# Charge centroid and added equivalent oxide thickness: solution key

## Problem

A silicon nanosheet of thickness $t=2d$, with $t=$ 6 nm, lies between two identical gate stacks at equal bias. Depth $z$ runs from one silicon surface ($z=0$) to the mid-plane ($z=d$). Each half holds 5 × 10¹² electrons per cm², with charge $-Q$ per area and $Q>0$. There are no other charges in the silicon, in the dielectric or at their interface.

In the model, the electrons of each half occupy two thin sheets, at assumed depths $z_1=$ 1 nm and $z_2=$ 2.5 nm. The deeper sheet holds an assumed fraction $w=$ 0.4 of them. The other half is the mirror image.

The silicon has permittivity $\varepsilon_s$, with the bulk relative value 11.7 (300 K, compiled value, Ioffe Institute). Equivalent oxide thickness refers to a layer of permittivity $\varepsilon_{ox}$, with an assumed relative value of 3.9. The gate dielectric has an assumed equivalent thickness $t_{ox}=$ 1 nm.

Find (a) the potential drop from surface to mid-plane, (b) the thickness it adds, (c) the added thickness when new charge divides differently between the sheets, and (d) the drop for an arbitrary profile.

## Solution

### (a) Potential drop (3 points)

Mirror symmetry makes the field vanish at $z=d$. Take the field $E=-d\phi/dz$ as positive into the silicon. Gauss's law between $z$ and $d$ then gives $\varepsilon_sE(z)=Q_>(z)$, where $Q_>(z)$ is the magnitude of the charge per area deeper than $z$. Hence

$$
E=\begin{cases}Q/\varepsilon_s, & 0<z<z_1\\ wQ/\varepsilon_s, & z_1<z<z_2\\ 0, & z_2<z<d.\end{cases}
$$

The two nonzero fields are 0.0773 V/nm and 0.0309 V/nm. Adding field times distance,

$$
\phi(0)-\phi(d)=\frac{Qz_1+wQ(z_2-z_1)}{\varepsilon_s}=\frac{Qz_c}{\varepsilon_s},\qquad z_c=(1-w)z_1+wz_2 .
$$

The length $z_c$ is the mean depth of the charge in one half. Here $z_c=$ 1.60 nm, and the drop is **0.124 V**.

### (b) Added equivalent thickness (2 points)

The displacement is continuous at the interface, so the dielectric carries the drop $Qt_{ox}/\varepsilon_{ox}$. Let $V$ be the potential at the gate-side face of the dielectric minus that at the mid-plane:

$$
V=Q\left(\frac{t_{ox}}{\varepsilon_{ox}}+\frac{z_c}{\varepsilon_s}\right)=\frac{Q}{\varepsilon_{ox}}\left(t_{ox}+\Delta t\right),\qquad \Delta t=z_c\frac{\varepsilon_{ox}}{\varepsilon_s}.
$$

At fixed $z_c$, the capacitance per area of one half is

$$
C=\frac{dQ}{dV}=\frac{\varepsilon_{ox}}{t_{ox}+\Delta t}.
$$

The added thickness is **$\Delta t=$ 0.533 nm**. The ratio of $C$ to the dielectric capacitance $\varepsilon_{ox}/t_{ox}$ is 0.652.

This $C$ refers to the mid-plane potential. If the gate potential is measured from a fixed source potential instead, it equals $V+\phi(d)$ up to a constant, and the inverse capacitance gains the separate term $d\phi(d)/dQ$.

### (c) Moving centroid (2 points)

Let a fraction $g$ of each added charge $dQ$ enter the deeper sheet. The drop changes by $[(1-g)z_1+gz_2]\,dQ/\varepsilon_s$, so the differential added thickness is

$$
\Delta t_{\rm diff}=\frac{\varepsilon_{ox}}{\varepsilon_s}\left[z_1+g(z_2-z_1)\right]
=\frac{\varepsilon_{ox}}{\varepsilon_s}\left(z_c+Q\frac{dz_c}{dQ}\right).
$$

The second form follows from $Q\,dz_c/dQ=(g-w)(z_2-z_1)$. For $g=w$ the centroid stays fixed and the result of (b) returns. For an assumed $g=$ 0.2, the centroid moves towards the surface and $\Delta t_{\rm diff}=$ 0.433 nm, which is less than $\Delta t$.

### (d) Comparison with the general statement (3 points)

Let $\rho(z)\ge0$ be the magnitude of the charge density, with $\int_0^d\rho\,dz=Q$. Gauss's law and an exchange of the order of integration give

$$
\phi(0)-\phi(d)=\frac1{\varepsilon_s}\int_0^d\!dz\int_z^d\!\rho(z')\,dz'
=\frac1{\varepsilon_s}\int_0^d z'\rho(z')\,dz'=\frac{Qz_c}{\varepsilon_s}.
$$

The inner variable $z'$ is counted once for every $z$ between 0 and $z'$, which produces the factor $z'$. The two-sheet result is this statement with the integral replaced by a two-term sum.

As a continuous test, take the density of the lowest mode of a box of width $t$ with impenetrable walls:

$$
\rho(z)=\frac{2Q}{d}\sin^2\frac{\pi z}{2d},\qquad z_c=d\left(\frac12+\frac2{\pi^2}\right).
$$

Its centroid lies at 2.11 nm, and its drop is 0.163 V at the same $Q$. Two sheets at the original depths have this centroid when $w=(z_c-z_1)/(z_2-z_1)=$ 0.739. Their drop is then the same, although the profiles differ: **at given $Q$ and $\varepsilon_s$, the profile enters the drop through its mean depth alone.**

The potential drop $\phi(0)-\phi(z)$ from the surface to depth $z$ is plotted for the box mode and for two sheets at the original depths with $w=$ 0.739 and $w=$ 0.4, all with 5 × 10¹² electrons per cm² in each half. The box mode and the two sheets with the same centroid follow different paths but meet at the mid-plane, $z=d=$ 3 nm. With the original $w$ the centroid is shallower, and the curve ends at a smaller drop.

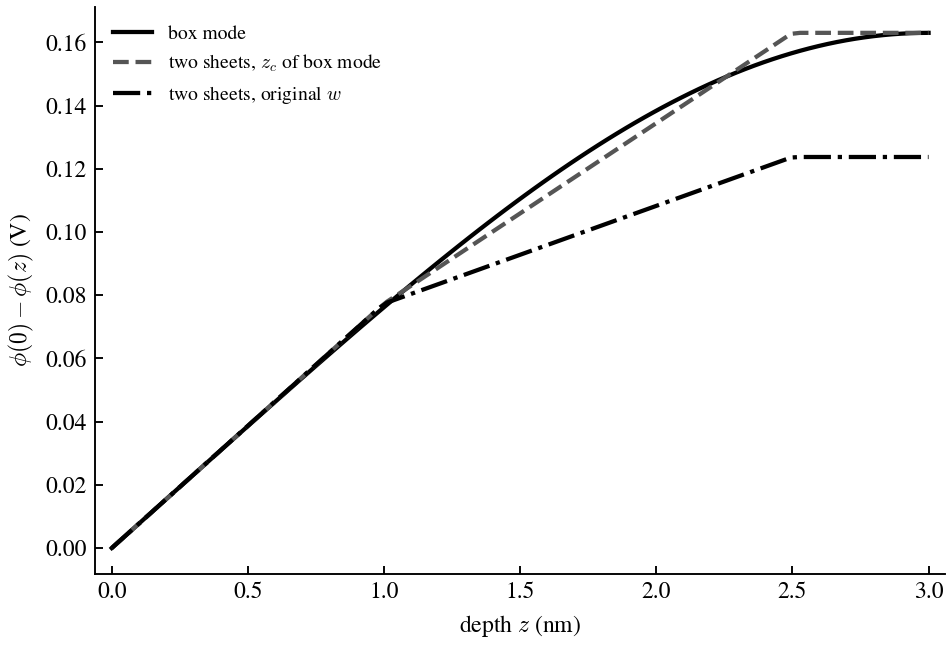

